# Reading the slowest elastic time in an oxide film

A model Al₂O₃ film of thickness $t$ lies between two TiN electrodes. A defect at depth $x$ exchanges electrons with both by elastic tunnelling. The premises are:

- The defect holds zero or one electron in a single state; spin degeneracy is left out.
- Barriers and prefactors are equal at both electrodes, and the barrier is flat.
- $\kappa$ is the decay constant of the wave amplitude, so probabilities fall as $e^{-2\kappa x}$.
- Defects fill the film densely in depth, including its mid-plane.

The slowest relaxation time was recorded for three films that share $\kappa$ and the prefactor time $\tau_0$. The readings are made for this exercise and rounded as data are.

| Film | $t_i$ (nm) | slowest time $\tau_i$ (ns) |
|---|---|---|
| 1 | 2.5 | 3.4 |
| 2 | 3.0 | 30 |
| 3 | 3.5 | 290 |

Each time has an independent relative standard error $r$ = 5%. The task is to infer $\kappa$ and $\tau_0$.

## Step 1: One defect, two electrodes

**Predict:** do the two electrodes' rates add, or do their times add?

Let electrode $j$ have tunnelling rate $k_j$ and constant occupancy $f_j$ at the defect energy. The defect occupancy $p$ obeys

$$\frac{dp}{ds}=\sum_{j=1}^{2}k_j\left[f_j(1-p)-(1-f_j)p\right]=\sum_{j=1}^{2}k_j(f_j-p),$$

where $s$ is time. The coefficient of $-p$ is $k_1+k_2$, so the rates add and the occupancies $f_j$ drop out of the relaxation rate:

$$\Gamma(x)=\frac{e^{-2\kappa x}+e^{-2\kappa(t-x)}}{\tau_0}.$$

## Step 2: Find the slowest defect

**Predict:** where is $\Gamma$ smallest, and does the longest time grow as $e^{\kappa t}$ or $e^{2\kappa t}$?

Put $x=t/2+u$. Then

$$\Gamma=\frac{2e^{-\kappa t}}{\tau_0}\cosh(2\kappa u).$$

Since $\cosh(2\kappa u)\ge 1$, with equality at $u=0$, the slowest defect sits at mid-oxide:

$$\tau_{\max}=\frac{\tau_0}{2}\,e^{\kappa t}.$$

The exponent is $\kappa t$ because the farthest a defect can be from its nearer electrode is $t/2$. The factor $1/2$ counts two equal escape routes.

## Step 3: Invert the readings

**Predict:** which combination of readings gives $\kappa$ without $\tau_0$?

With $y_i=\ln(\tau_i/1\,\text{ns})$, the model is a straight line in $t$ of slope $\kappa$. The thicknesses are equally spaced by $d$ = 0.5 nm. Least squares with equal weights gives

$$\kappa=\frac{y_3-y_1}{2d},\qquad \bar\tau=(\tau_1\tau_2\tau_3)^{1/3},\qquad \tau_0=2\bar\tau\,e^{-\kappa t_2}.$$

Here $\bar\tau$ is the fitted longest time at $t_2$. The results are

- $\kappa$ = 4.45 nm⁻¹,
- $\bar\tau$ = 30.9 ns,
- $\tau_0$ = 99.7 fs.

As a check on the line, $y_2-(y_1+y_3)/2$ has standard error $r\sqrt{3/2}$ = 0.0612. Its magnitude is 0.0456, within one standard error.

## Step 4: Carry the errors through

**Predict:** which parameter suffers more from an error common to all thicknesses?

To first order, a relative error $r$ in $\tau_i$ is an error $r$ in $y_i$. Hence

$$\sigma_\kappa=\frac{r}{\sqrt2\,d},\qquad \sigma_{\ln\bar\tau}=\frac{r}{\sqrt3}.$$

The errors of $\kappa$ and $\ln\bar\tau$ are uncorrelated: $y_1$ and $y_3$ enter $\kappa$ with opposite signs and $\ln\bar\tau$ with equal ones.

Now let every true thickness be $t_i+\delta$, where $\delta$ has zero mean, an assumed standard deviation $\sigma_\delta$ = 0.1 nm, and no correlation with the reading errors. The differences, and so $\kappa$, stay unchanged. But $\ln\tau_0=\ln(2\bar\tau)-\kappa(t_2+\delta)$ shifts by $-\kappa\delta$. To first order,

$$\sigma_{\ln\tau_0}^2=r^2\left(\frac13+\frac{t_2^2}{2d^2}\right)+\kappa^2\sigma_\delta^2.$$

Thus $\sigma_\kappa$ = 0.0707 nm⁻¹. For $\ln\tau_0$, the readings contribute 0.214 and the offset 0.445; together they give 0.493. One standard error multiplies or divides $\tau_0$ by 1.64. The offset is the larger contribution.

## Step 5: Use the inferred parameters

**Predict:** does $\kappa$ fix the barrier height?

For a parabolic band, a barrier $\phi$ above the electron energy satisfies

$$\phi=\frac{\hbar^2\kappa^2}{2m^*}.$$

So $\kappa$ fixes the product $m^*\phi$. With an assumed $m^*$ = 0.3 $m_e$, the model barrier is 2.51 eV. At fixed $m^*$ its relative standard error is $2\sigma_\kappa/\kappa$ = 3.18%. Mistaking the slope for $2\kappa$ would halve $\kappa$ and quarter $\phi$.

**Last prediction:** a further reading made for the exercise shows a time constant of 1 ms in film 2. Can it be purely elastic?

The ceiling for film 2 is $\bar\tau$ = 30.9 ns, with a relative standard error of 2.89%. The new time exceeds it even after the ceiling is raised by three standard errors in $\ln\bar\tau$. Under the stated premises, elastic tunnelling alone therefore doesn't account for this reading. A mid-oxide defect would reach that time elastically at

$$t=t_2+\frac{\ln(\tau/\bar\tau)}{\kappa},$$

which is 5.34 nm on the same thickness scale.

The plot below shows the elastic time constant $1/\Gamma(x)$ across film 2, with $t$ = 3.0 nm and the inferred $\kappa$ and $\tau_0$ held fixed, beside the times that each electrode would give alone. With both electrodes the time peaks at mid-oxide, far below the reading of 1 ms. With only one electrode, the defects farthest from it would exceed that reading.

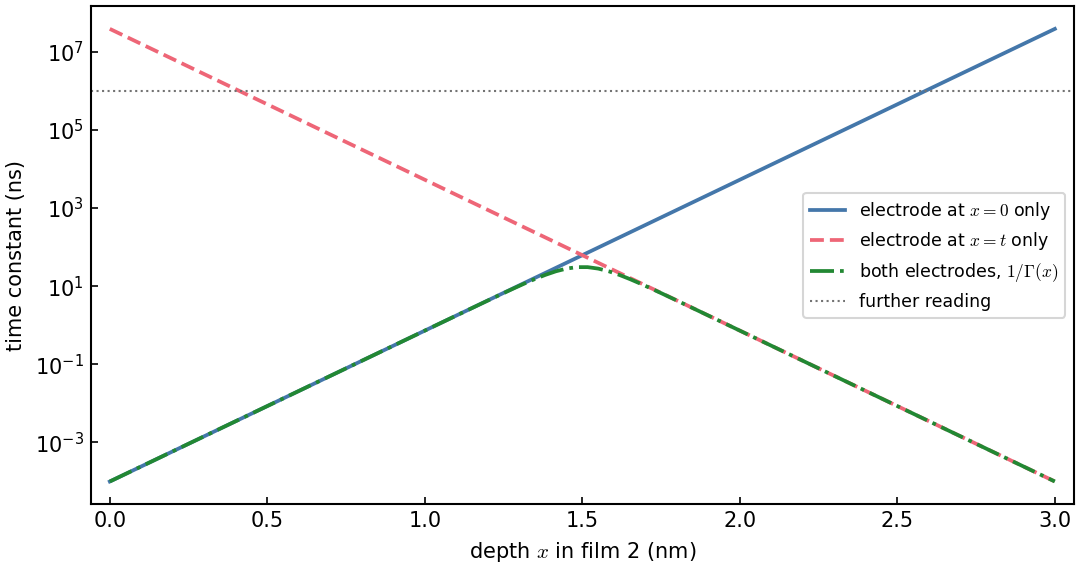

